\section*{Ion-neutral saturation of chemically assisted sputtering}

\textbf{Premises and conventions for all problems.} A flat target receives a flux $\Gamma_n$ of reactive neutral atoms and a flux $\Gamma_i$ of ions, both counted per unit area and time and both constant. The surface has $\sigma$ adsorption sites per unit area, and each site holds at most one reactive atom. The occupied fraction is the coverage $\theta$. Removal of target atoms exposes fresh surface with the same $\sigma$.

A neutral that meets an empty site sticks with probability $s$; one that meets an occupied site is reflected. At full coverage an ion removes on average $Y_0$ target atoms. At coverage $\theta$ it removes $Y_0\theta$, so the bare surface is assigned zero yield. Each removed target atom carries away $x$ adsorbed reactive atoms. This is the one loss channel for adsorbed atoms: thermal desorption, spontaneous etching and ejection of reactive atoms alone are set to zero. The quantities $s$, $x$ and $Y_0$ are positive and independent of $\theta$, and arrivals are uncorrelated with the local coverage, so that mean rates contain the mean coverage.

\subsection*{Problem 1. The two arriving fluxes}

The reactive atoms have mass $m$ and form an ideal gas of partial pressure $p$ and temperature $T$, with a Maxwell distribution of velocities toward the surface. The ions are singly charged and carry the current density $J$. Express $\Gamma_n$ and $\Gamma_i$ through these quantities.

\paragraph{Solution.} Let $v$ be the velocity component toward the surface. Atoms with $v>0$ arrive, and the number density is $p/(k_BT)$. Hence
\begin{equation}
\Gamma_n=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;
e^{-mv^2/(2k_BT)}\,dv .
\end{equation}
The integral of $v\,e^{-mv^2/(2k_BT)}$ is $k_BT/m$, so the mean inward velocity factor is $\sqrt{k_BT/(2\pi m)}$ and
\begin{equation}
\Gamma_n=\frac{p}{\sqrt{2\pi m k_BT}} .
\label{eq:neutral}
\end{equation}
Each ion delivers one elementary charge $e$, which gives
\begin{equation}
\Gamma_i=\frac{J}{e}.
\label{eq:ion}
\end{equation}

\subsection*{Problem 2. Coverage as a function of time}

Set up the balance of adsorbed reactive atoms. Solve it for the initial coverage $\theta_0$ and identify the steady coverage.

\paragraph{Solution.} The adsorbed density is $\sigma\theta$. Of the arriving neutrals, the fraction $1-\theta$ meets empty sites and the fraction $s$ of these sticks, so the gain is $s\Gamma_n(1-\theta)$. The ions remove $Y_0\Gamma_i\theta$ target atoms per unit area and time, and each takes $x$ reactive atoms with it. The balance is therefore
\begin{equation}
\sigma\frac{d\theta}{dt}=s\Gamma_n(1-\theta)-xY_0\Gamma_i\theta .
\label{eq:balance}
\end{equation}
Collecting the terms in $\theta$ gives
\begin{equation}
\frac{d\theta}{dt}=-\frac{\theta-\theta_\infty}{\tau},\qquad
\theta_\infty=\frac{s\Gamma_n}{s\Gamma_n+xY_0\Gamma_i},\qquad
\tau=\frac{\sigma}{s\Gamma_n+xY_0\Gamma_i}.
\label{eq:steady}
\end{equation}
The solution with $\theta(0)=\theta_0$ is
\begin{equation}
\theta(t)=\theta_\infty+(\theta_0-\theta_\infty)\,e^{-t/\tau}.
\label{eq:time}
\end{equation}
Since $\tau>0$, every initial coverage relaxes to the same $\theta_\infty$, which lies between 0 and 1. Both fluxes shorten the relaxation, because both appear with a positive sign in the denominator of $\tau$.

\subsection*{Problem 3. The steady yield and its two limits}

Find the steady number $Y$ of target atoms removed per ion. Derive its limits for abundant and for scarce neutrals, and find the flux ratio at which $Y=Y_0/2$. What fraction of the arriving reactive atoms leaves in the product?

\paragraph{Solution.} The yield per ion is $Y=Y_0\theta_\infty$. Dividing numerator and denominator of $\theta_\infty$ by $s\Gamma_n$ gives
\begin{equation}
Y=\frac{Y_0}{1+\rho},\qquad
\rho=\frac{xY_0\Gamma_i}{s\Gamma_n}.
\label{eq:yield}
\end{equation}
The number $\rho$ compares the removal of reactive atoms at full coverage with their uptake on an empty surface. In terms of $\rho$ the coverage is $\theta_\infty=1/(1+\rho)$.

With the flux ratio $r=\Gamma_n/\Gamma_i$ the reciprocal of the yield is a sum of two positive terms:
\begin{equation}
\frac1Y=\frac1{Y_0}+\frac{x}{s\,r}.
\label{eq:reciprocal}
\end{equation}
For $r\to\infty$ the second term vanishes and $Y\to Y_0$: the yield is limited by the ions. For $r\to0$ the second term dominates and $Y/r\to s/x$: the yield is limited by the supply of neutrals. Because both terms are positive, $Y$ lies below each of the two ceilings $Y_0$ and $sr/x$ at every finite, nonzero $r$.

Half the saturated yield requires $\rho=1$, hence
\begin{equation}
r_{1/2}=\frac{xY_0}{s}.
\end{equation}
A larger $Y_0$ thus raises the plateau and also shifts the approach to it toward larger flux ratios.

The product carries away $xY\Gamma_i$ reactive atoms per unit area and time. In the steady state this equals the uptake, so the fraction of arriving atoms used is
\begin{equation}
\frac{xY\Gamma_i}{\Gamma_n}=s(1-\theta_\infty)=\frac{s\rho}{1+\rho}.
\label{eq:used}
\end{equation}
It tends to $s$ for scarce neutrals and to zero for abundant neutrals.

\subsection*{Problem 4. Extra removal after a saturated start}

The surface is fully covered when the ions are switched on at $t=0$. The neutral flux is on throughout. How many target atoms per unit area are removed in excess of the steady rate?

\paragraph{Solution.} Set $\theta_0=1$ in \eqref{eq:time}. The areal density removed up to time $t$ is
\begin{equation}
M(t)=\Gamma_iY_0\int_0^t\theta(t')\,dt'
=\Gamma_iY_0\left[\theta_\infty t+(1-\theta_\infty)\,\tau\left(1-e^{-t/\tau}\right)\right].
\end{equation}
The first term is removal at the steady rate. For $t\to\infty$ the second tends to the excess
\begin{equation}
M_{\rm ex}=\Gamma_iY_0\tau(1-\theta_\infty).
\end{equation}
By \eqref{eq:steady}, $xY_0\Gamma_i\tau=\sigma(1-\theta_\infty)$. Therefore
\begin{equation}
M_{\rm ex}=\frac{\sigma}{x}\,(1-\theta_\infty)^2 .
\label{eq:excess}
\end{equation}

The square follows from the atom balance as well. The stored reactive atoms decrease by $\sigma(1-\theta_\infty)$. During the transient the surface is fuller than in the steady state, so it takes up fewer neutrals, and the deficit is
\begin{equation}
s\Gamma_n\int_0^\infty(\theta-\theta_\infty)\,dt
=s\Gamma_n\tau(1-\theta_\infty)=\sigma\theta_\infty(1-\theta_\infty).
\end{equation}
The difference, $\sigma(1-\theta_\infty)^2$, is available for extra product, and division by $x$ returns \eqref{eq:excess}.

\subsection*{Problem 5. Parameters from two yields}

Steady yields $Y_a$ and $Y_b$ are known at two different flux ratios $r_a$ and $r_b$, with the same ions and the same neutrals. Which parameters of the model follow?

\paragraph{Solution.} Multiplication of \eqref{eq:reciprocal} by $r$ gives a straight line in $r$:
\begin{equation}
\frac{r}{Y}=\frac{r}{Y_0}+\frac{x}{s}.
\end{equation}
Its slope is $1/Y_0$ and its intercept is $x/s$. From the two points,
\begin{equation}
Y_0=\frac{r_b-r_a}{r_b/Y_b-r_a/Y_a},\qquad
\frac{x}{s}=\frac{r_ar_b}{r_b-r_a}\left(\frac1{Y_a}-\frac1{Y_b}\right).
\end{equation}
Steady yields determine $Y_0$ and the quotient $x/s$. They do not determine $x$ and $s$ separately, because multiplying both by one factor leaves \eqref{eq:reciprocal} unchanged.

\subsection*{Problem 6. Etch rate and its sensitivities}

The target contains $n$ atoms per unit volume. Find the steady recession speed $u$ of its surface and the relative response of $u$ to small relative changes of each flux. Then let the saturated yield follow the assumed energy law
\begin{equation}
Y_0(E)=A\left(\sqrt{E/E_{\rm th}}-1\right),\qquad E>E_{\rm th},
\label{eq:energy}
\end{equation}
with constants $A$ and $E_{\rm th}$, and find the response to the ion energy $E$ at fixed fluxes.

\paragraph{Solution.} The removed volume per unit area and time is
\begin{equation}
u=\frac{\Gamma_iY}{n}
=\frac1n\left[\frac1{Y_0\Gamma_i}+\frac{x}{s\Gamma_n}\right]^{-1}.
\label{eq:rate}
\end{equation}
The bracket adds two resistances, one for the ions and one for the neutrals. The ion term makes up the fraction $1/(1+\rho)=\theta_\infty$ of the sum, and the neutral term the fraction $1-\theta_\infty$. Logarithmic differentiation gives
\begin{equation}
\frac{\partial\ln u}{\partial\ln\Gamma_i}=\theta_\infty,\qquad
\frac{\partial\ln u}{\partial\ln\Gamma_n}=1-\theta_\infty .
\label{eq:sens}
\end{equation}
The two responses add up to 1, in agreement with \eqref{eq:rate}: if both fluxes are doubled, $u$ doubles.

The saturated yield enters \eqref{eq:rate} in the product $Y_0\Gamma_i$, so the response to $Y_0$ is also $\theta_\infty$. The chain rule with \eqref{eq:energy} yields
\begin{equation}
\frac{\partial\ln u}{\partial\ln E}
=\theta_\infty\,\frac{\sqrt{E/E_{\rm th}}}{2\left(\sqrt{E/E_{\rm th}}-1\right)} .
\label{eq:esens}
\end{equation}
Scarce neutrals therefore suppress the benefit of a higher ion energy by the factor $\theta_\infty$.

\subsection*{Problem 7. Silicon model with F atoms and Ar$^+$ ions}

A model silicon target is exposed to Ar$^+$ ions of energy 200 eV with current density $J=$ 10 A\,m$^{-2}$. Atomic fluorine, of mass 18.998 amu, has the partial pressure $p=$ 0.05 Pa at 300 K.

The following parameters are assumed: $s=$ 0.4, $x=$ 4, $A=$ 0.9, $E_{\rm th}=$ 20 eV, $\sigma=$ 10 nm$^{-2}$ and $n=$ 50 nm$^{-3}$. All results below belong to this model.

(a) Find the fluxes, the steady coverage, the yield and the etch rate. (b) Find the relaxation time and the excess removal after a saturated start. (c) Compare doubling the ion flux with doubling the fluorine flux. (d) Find the fluorine pressure at which the yield reaches the fraction $f=$ 0.9 of $Y_0$.

\paragraph{Solution.} (a) Equations \eqref{eq:neutral} and \eqref{eq:ion} give
\begin{equation}
\Gamma_n=1745\ \mathrm{nm^{-2}\,s^{-1}},\qquad
\Gamma_i=62.4\ \mathrm{nm^{-2}\,s^{-1}},
\end{equation}
so the flux ratio is $r=$ 28.0. The energy law gives $Y_0=$ 1.95. With \eqref{eq:yield},
\begin{equation}
\rho=0.696,\qquad \theta_\infty=0.590,\qquad Y=1.15.
\end{equation}
The etch rate from \eqref{eq:rate} is $u=$ 1.43 nm\,s$^{-1}$. By \eqref{eq:used}, the fraction 0.164 of the arriving fluorine atoms leaves in the product.

At fixed temperature $\Gamma_n$ is proportional to the pressure, so $\rho$ is inversely proportional to it. The same ions at three fluorine pressures give the following values.

\begin{center}
\begin{tabular}{lcccc}
pressure & $\rho$ & $\theta_\infty$ & $Y$ & supply ceiling $sr/x$\\ \hline
$p/10$ & 6.96 & 0.126 & 0.244 & 0.280\\
$p$ & 0.696 & 0.590 & 1.15 & 2.80\\
$10p$ & 0.0696 & 0.935 & 1.82 & 28.0
\end{tabular}
\end{center}

At $p/10$ the supply ceiling is the lower of the two ceilings. At $10p$ the lower one is $Y_0$.

The steady yield is compared with its two ceilings, $sr/x$ and $Y_0$, in the figure as the fluorine pressure varies, with the ion energy held at 200 eV, the current density at 10 A\,m$^{-2}$, the temperature at 300 K and the assumed parameters unchanged. The yield follows the supply ceiling at low pressure and levels off toward $Y_0$ at high pressure. The ceilings cross at 0.0348 Pa, where $\rho=1$ and the yield is half of $Y_0$.

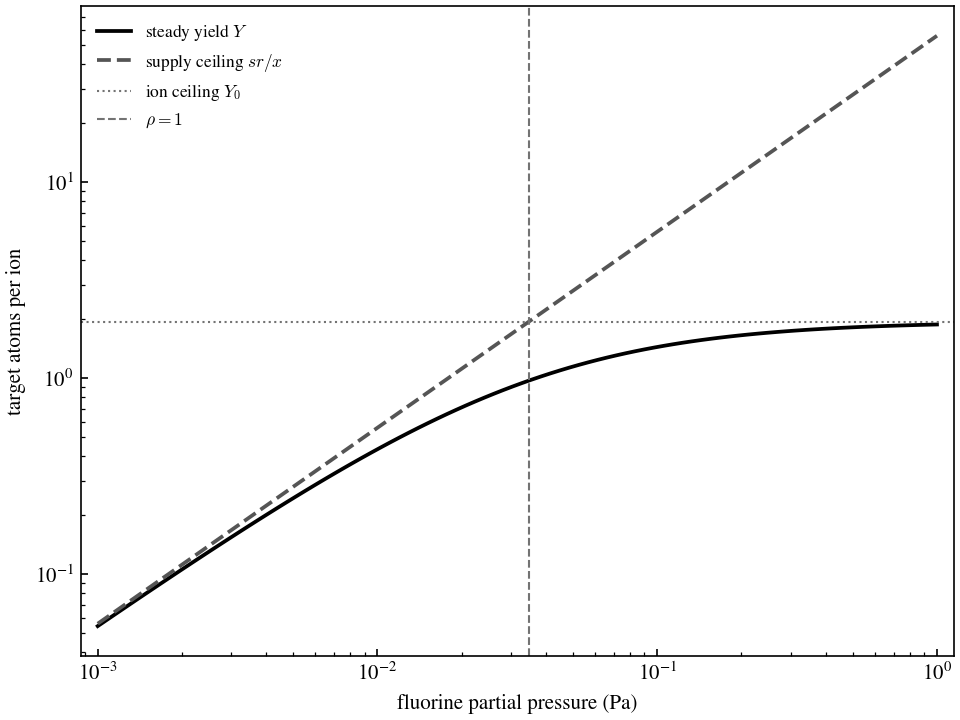

(b) Equation \eqref{eq:steady} gives $\tau=$ 8.45 ms. After a saturated start the excess removal \eqref{eq:excess} is 0.421 target atoms per nm$^2$.

(c) Doubling $\Gamma_i$ doubles $\rho$; doubling $\Gamma_n$ halves it. Since $u$ is proportional to $\Gamma_i/(1+\rho)$ at fixed $Y_0$, the etch rate is multiplied by
\begin{equation}
\frac{2(1+\rho)}{1+2\rho}=1.42\quad\text{for the ions},\qquad
\frac{1+\rho}{1+\rho/2}=1.26\quad\text{for fluorine}.
\end{equation}
The ion flux is the more effective control here, because $\rho<1$. For small changes, \eqref{eq:sens} gives the responses 0.590 and 0.410, and \eqref{eq:esens} gives the response 0.431 to the ion energy.

(d) The condition $1/(1+\rho)=f$ means $\rho=(1-f)/f$. Inserting the definition of $\rho$ and then \eqref{eq:neutral} gives
\begin{equation}
p_f=\frac{xY_0\Gamma_i}{s}\,\frac{f}{1-f}\,\sqrt{2\pi m k_BT}
=0.313\ \mathrm{Pa}.
\end{equation}
The required pressure is proportional to the ion flux. A higher ion current therefore needs proportionally more fluorine to keep the same fraction of the saturated yield.